# Square-root growth of a stress void in a long line

A metal line carries no current. It is under tension, and a void in it grows because atoms leave the void edge and settle in the stretched metal. The problems below build the void length as a function of time. At each pause, write down your prediction before you read the solution.

**Conventions.** The hydrostatic stress $\sigma$ is positive in tension. The coordinate $x$ runs along the line, away from the void edge at $x=0$. The atom flux $J$ is positive towards $+x$ and is averaged over the cross-section. $\Omega$ is the atomic volume, $k$ the Boltzmann constant and $T$ the absolute temperature.

**Premises.** The surround is rigid and bonded to the metal. Stress is uniform over each cross-section. The void spans the full section, so its volume is its length times the section area. Strains are small, and the result is kept to first order in them.

## Problem 1. How far does the tension fall when atoms are added?

Atoms are inserted into a piece of a confined line made of cubic crystal grains. Their volume per volume of line is $\theta$, and they add a free strain $\theta/3$ along each of three perpendicular axes. Find the modulus $B$ in $d\sigma=-B\,\theta$.

**Pause and predict.** Does $B$ depend on how the grains are oriented?

**Solution.** The rigid surround keeps the total strain fixed. The elastic strain must therefore change by $-\theta/3$ along each axis, with no shear. In the crystal axes, each normal stress changes by

$$d\sigma=C_{11}\left(-\frac{\theta}{3}\right)+2C_{12}\left(-\frac{\theta}{3}\right)=-\frac{C_{11}+2C_{12}}{3}\,\theta .$$

Hence

$$B=\frac{C_{11}+2C_{12}}{3}.$$

The strain change is a multiple of the identity, and so is the stress change. Both look the same in every set of axes, so the orientation of the grains drops out. The shear constant $C_{44}$ drops out too.

For copper, the compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) give $B=$ 137 GPa under rigid confinement.

## Problem 2. Which way do the atoms go?

Find the chemical potential of an atom in metal under tension $\sigma$, then the flux that a stress gradient drives. The atomic diffusivity $D$, averaged over the section, is uniform.

**Pause and predict.** Do atoms move towards higher or lower tension?

**Solution.** Under hydrostatic stress the elastic energy per volume is $\sigma^2/(2B)$. Let $n$ be the number of atoms added per volume, so that $\theta=\Omega\,dn$ and $d\sigma=-B\Omega\,dn$. The energy changes by

$$d\left(\frac{\sigma^2}{2B}\right)=\frac{\sigma}{B}\,d\sigma=-\Omega\sigma\,dn .$$

Each added atom lowers the elastic energy by $\Omega\sigma$. With $\mu_0$ for unstressed metal,

$$\mu=\mu_0-\Omega\sigma .$$

The Nernst–Einstein relation gives the drift velocity $-(D/kT)\,\partial\mu/\partial x$. The atom density is $1/\Omega$ to leading order, so

$$J=-\frac{D}{\Omega kT}\frac{\partial\mu}{\partial x}=\frac{D}{kT}\frac{\partial\sigma}{\partial x}.$$

Atoms move towards higher tension. There they relieve the stretched metal.

## Problem 3. What equation does the stress obey?

Combine the flux with conservation of atoms. Count the atoms added to the metal and leave out changes in the vacancy content.

**Pause and predict.** The flux is proportional to a gradient, and the stress responds to the atoms that arrive. What type of equation must follow?

**Solution.** Conservation reads $\partial n/\partial t=-\partial J/\partial x$. Multiplying by $-B\Omega$ turns the left side into the rate of change of stress:

$$\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{kT}.$$

This is a diffusion equation, and $\kappa$ is the stress diffusivity. Its ratio to the atomic diffusivity is $\kappa/D=B\Omega/(kT)$.

## Problem 4. How does a cap interface enter?

Suppose atoms travel in one layer alone, of thickness $\delta$ under the cap, with diffusivity $D_i$. The line has height $h$ and width $w$, and the layer covers the full width. Atoms that leave the layer spread over the section, which keeps the stress uniform across it. Find $D$.

**Pause and predict.** If the line is made twice as high, what happens to $D$? What if it is made twice as wide?

**Solution.** The flux inside the layer is $J_i=(D_i/kT)\,\partial\sigma/\partial x$. It crosses the area $w\delta$, while the average is taken over $wh$:

$$J=\frac{w\delta}{wh}J_i=\frac{\delta}{h}\frac{D_i}{kT}\frac{\partial\sigma}{\partial x}.$$

Comparison with Problem 2 gives

$$D=\frac{\delta D_i}{h}.$$

Doubling the height halves $D$. The width cancels, because the layer and the section widen together.

## Problem 5. How does the relaxed zone spread?

At $t=0$ the half-line $x>0$ has uniform tension $s_0$, and a void opens at $x=0$. The surface energy of the void is left out, so an atom at its surface has chemical potential $\mu_0$. Local equilibrium then sets $\sigma=0$ at the edge. Far away, $\sigma\to s_0$. The edge is kept at $x=0$ when the stress is calculated. Find $\sigma(x,t)$ and its slope at the edge.

**Pause and predict.** The problem contains no length of its own. Which combination of $x$, $t$ and $\kappa$ can the profile depend on?

**Solution.** The dimensionless combination is $x/\sqrt{\kappa t}$, up to a constant factor. Set

$$\sigma=s_0f(\eta),\qquad \eta=\frac{x}{2\sqrt{\kappa t}}.$$

The two sides of the diffusion equation become

$$\frac{\partial\sigma}{\partial t}=-\frac{s_0\eta}{2t}f',\qquad \kappa\frac{\partial^2\sigma}{\partial x^2}=\frac{s_0}{4t}f''.$$

Equating them gives $f''=-2\eta f'$, so $f'=A e^{-\eta^2}$. The conditions $f(0)=0$ and $f(\infty)=1$, with $\int_0^\infty e^{-\eta^2}d\eta=\sqrt\pi/2$, fix $A=2/\sqrt\pi$. Therefore

$$\sigma(x,t)=s_0\,\mathrm{erf}\left(\frac{x}{2\sqrt{\kappa t}}\right).$$

The slope at the edge is $s_0f'(0)/(2\sqrt{\kappa t})$, or

$$\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=\frac{s_0}{\sqrt{\pi\kappa t}}.$$

## Problem 6. How long is the void?

Use the edge slope to find the void length $L_1(t)$ when atoms leave towards one side. The void has zero length at $t=0$.

**Pause and predict.** The edge flux falls as $1/\sqrt t$ and diverges at $t=0$. Is the void length finite all the same?

**Solution.** Each atom that leaves the edge adds a volume $\Omega$ to the void. The length therefore grows at the rate

$$\frac{dL_1}{dt}=\Omega J(0,t)=\frac{\Omega D}{kT}\frac{s_0}{\sqrt{\pi\kappa t}}=\frac{\kappa}{B}\frac{s_0}{\sqrt{\pi\kappa t}},$$

where the last step uses $\Omega D/(kT)=\kappa/B$. Since $\int_0^t dt'/\sqrt{t'}=2\sqrt t$ is finite, so is the length:

$$\boxed{L_1(t)=\frac{2s_0}{B}\sqrt{\frac{\kappa t}{\pi}}}$$

The fixed edge can now be judged. The ratio of the void length to the diffusion length is

$$\frac{L_1}{\sqrt{\kappa t}}=\frac{2}{\sqrt\pi}\frac{s_0}{B}.$$

It does not change with time, and it is of first order in the small strain $s_0/B$.

## Problem 7. Where did the atoms go, and what does a second side add?

First recover $L_1$ from the stress profile, without using the flux. Then let the void sit between two identical half-lines.

**Pause and predict.** With two sides feeding the growth, is the length at a given time multiplied by $\sqrt2$, 2 or 4?

**Solution.** Where the tension has dropped from $s_0$ to $\sigma$, Problem 1 says that the volume fraction of added atoms is $(s_0-\sigma)/B$. Summing along the line gives

$$L_1=\int_0^\infty\frac{s_0-\sigma}{B}\,dx=\frac{2s_0\sqrt{\kappa t}}{B}\int_0^\infty\mathrm{erfc}(\eta)\,d\eta .$$

Integration by parts turns the last integral into

$$\frac{2}{\sqrt\pi}\int_0^\infty\eta e^{-\eta^2}d\eta=\frac{1}{\sqrt\pi},$$

and the boxed result returns. The void volume equals the volume of the atoms stored in the relaxed zone.

With two sides, the void holds both edges at zero stress. Each half-line then evolves without regard to the other and takes up its own length $L_1$ of metal. The lengths add:

$$L_2(t)=2L_1(t)=\frac{4s_0}{B}\sqrt{\frac{\kappa t}{\pi}}.$$

The factor is 2 at a given time. To reach a given length $L$, solve for the time:

$$t_1=\frac{\pi B^2L^2}{4\kappa s_0^2},\qquad t_2=\frac{\pi B^2L^2}{16\kappa s_0^2}.$$

The second side cuts the waiting time to one quarter.

## Problem 8. Does stiffer confinement help?

The modulus appears in $L_1$ twice, once openly and once inside $\kappa$. Compare lines with different $B$ but the same $D$, $\Omega$ and $T$.

**Pause and predict.** A larger $B$ speeds up stress diffusion. Does it also lengthen the void?

**Solution.** Insert $\kappa=DB\Omega/(kT)$:

$$L_1=2s_0\sqrt{\frac{D\Omega t}{\pi BkT}}.$$

At fixed initial tension, the length falls as $1/\sqrt B$. The relaxed zone spreads faster, but each piece of it needs fewer atoms to lose its tension.

If the initial elastic strain is fixed instead, $s_0/B$ is constant and $L_1\propto\sqrt\kappa\propto\sqrt B$. The answer depends on what is held fixed.

## Problem 9. When does a line count as long?

Replace the half-line by a line of length $\ell$ whose far end blocks atoms. Find the void length for one side.

**Pause and predict.** Where does the growth stop?

**Solution.** It stops when all tension is gone. The stored atoms then fill the length $s_0\ell/B$.

For the approach to this ceiling, use functions that vanish at $x=0$ and have zero slope at $x=\ell$. They are $\sin(q_mx)$ with $q_m=(2m+1)\pi/(2\ell)$ and $m=0,1,2,\dots$ The coefficient of each in the uniform initial tension is

$$\frac{2}{\ell}\int_0^\ell s_0\sin(q_mx)\,dx=\frac{2s_0}{q_m\ell}.$$

Each term decays as $e^{-\kappa q_m^2t}$, and $\int_0^\ell\sin(q_mx)\,dx=1/q_m$. The atom count of Problem 7 becomes

$$L_\ell(t)=\frac{s_0\ell}{B}\left[1-\sum_{m=0}^{\infty}\frac{8}{(2m+1)^2\pi^2}\,e^{-(2m+1)^2\pi^2\kappa t/(4\ell^2)}\right].$$

Compare this with the square-root law at two times:

| $\kappa t/\ell^2$ | $L_\ell/L_1$ |
|---|---|
| 1/4 | 0.9965 |
| 1 | 0.8253 |

At the first time the blocked end has barely registered: the shortfall is below one percent. At the second it exceeds ten percent.

The comparison of the blocked line with the square-root law is plotted for one feeding side against $\sqrt{\kappa t}/\ell$, with both void lengths divided by the ceiling $s_0\ell/B$. On this axis the square-root law is a straight line. The void in the blocked line follows it at first, then falls behind and levels off at the ceiling, while the square-root law runs on past it.

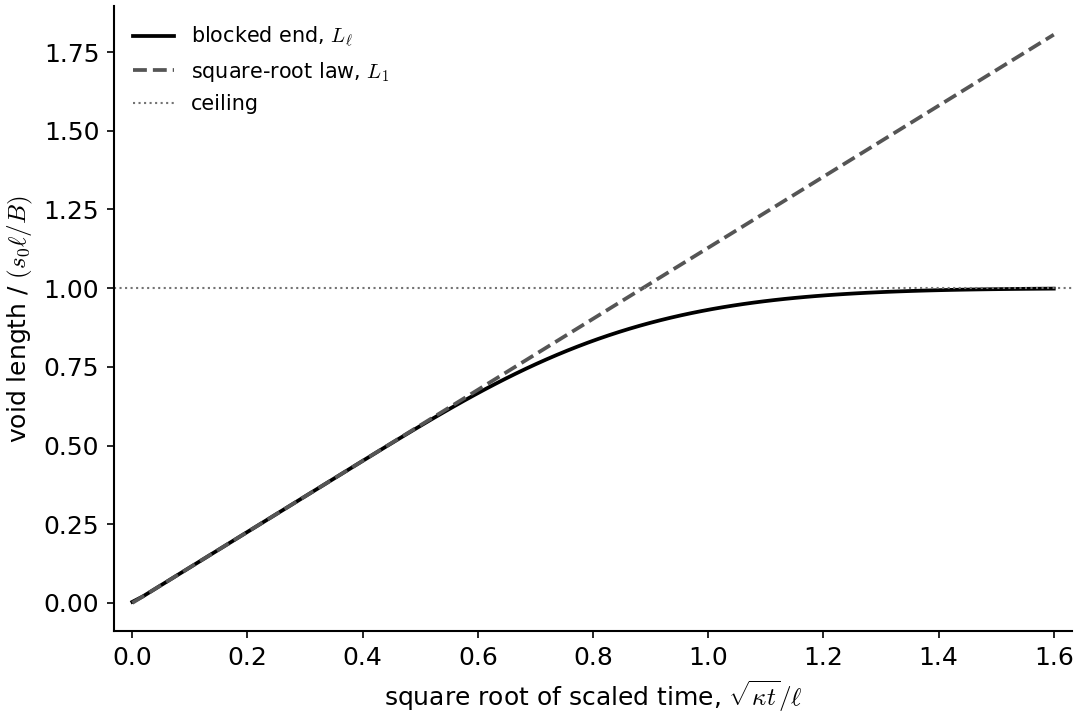

## Problem 10. A copper line with a cobalt cap

Apply the chain to a model Cu line with a Co cap at 225 °C. A void sits in the line with 100 µm of metal on each side, and both far ends block atoms. The line height is 100 nm. Find the void length after 10⁷ s for one feeding side and for two, then the time at which the two-sided void reaches 50 nm.

The model takes the copper modulus of Problem 1 to hold at this temperature. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| initial tension $s_0$ | 0.2 GPa |
| atomic volume $\Omega$ | 0.012 nm³ |
| layer thickness $\delta$ under the cap | 0.5 nm |
| layer diffusivity $D_i$ | 10⁻¹⁷ m²/s |

The lengths and times found here therefore belong to the model line.

**Pause and predict.** Which is larger, the void or the zone from which the tension has drained?

**Solution.** Work through the chain in order.

1. **Atomic diffusivity.** From Problem 4, $D=\delta D_i/h=$ 5.00 × 10⁻²⁰ m²/s.
2. **Stress diffusivity.** With 0 °C at 273.15 K, the absolute temperature is 498 K, so $B\Omega/(kT)=$ 239. Multiplying by $D$ gives $\kappa=$ 1.19 × 10⁻¹⁷ m²/s.
3. **Diffusion length.** After the stated time, $\sqrt{\kappa t}=$ 10.9 µm.
4. **Void length.** The strain is $s_0/B=$ 0.00146. One side gives $L_1=$ 18.0 nm, and two sides give $L_2=$ 36.0 nm.

The drained zone is larger than the void by far: on each side, $\sqrt{\kappa t}/L_1=$ 607. A small strain released over a long stretch of metal collects into a short gap.

5. **Waiting time.** The two-sided void reaches 50 nm at

$$t_2=\frac{\pi B^2L^2}{16\kappa s_0^2},$$

which is 1.93 × 10⁷ s. With one side feeding, the same length would take four times as long under the square-root law.

6. **Is the line long enough?** At the waiting time $t_2$, $\kappa t_2/\ell^2=$ 0.0230. The series of Problem 9, evaluated at that time, agrees with the square-root law to within one part in a million. The ceiling for two sides is $2s_0\ell/B=$ 292 nm, above the target length.

For this model line, the two-sided void therefore follows

$$L_2(t)=\frac{4s_0}{B}\sqrt{\frac{\kappa t}{\pi}}$$

up to the target length, and it reaches that length after 1.93 × 10⁷ s.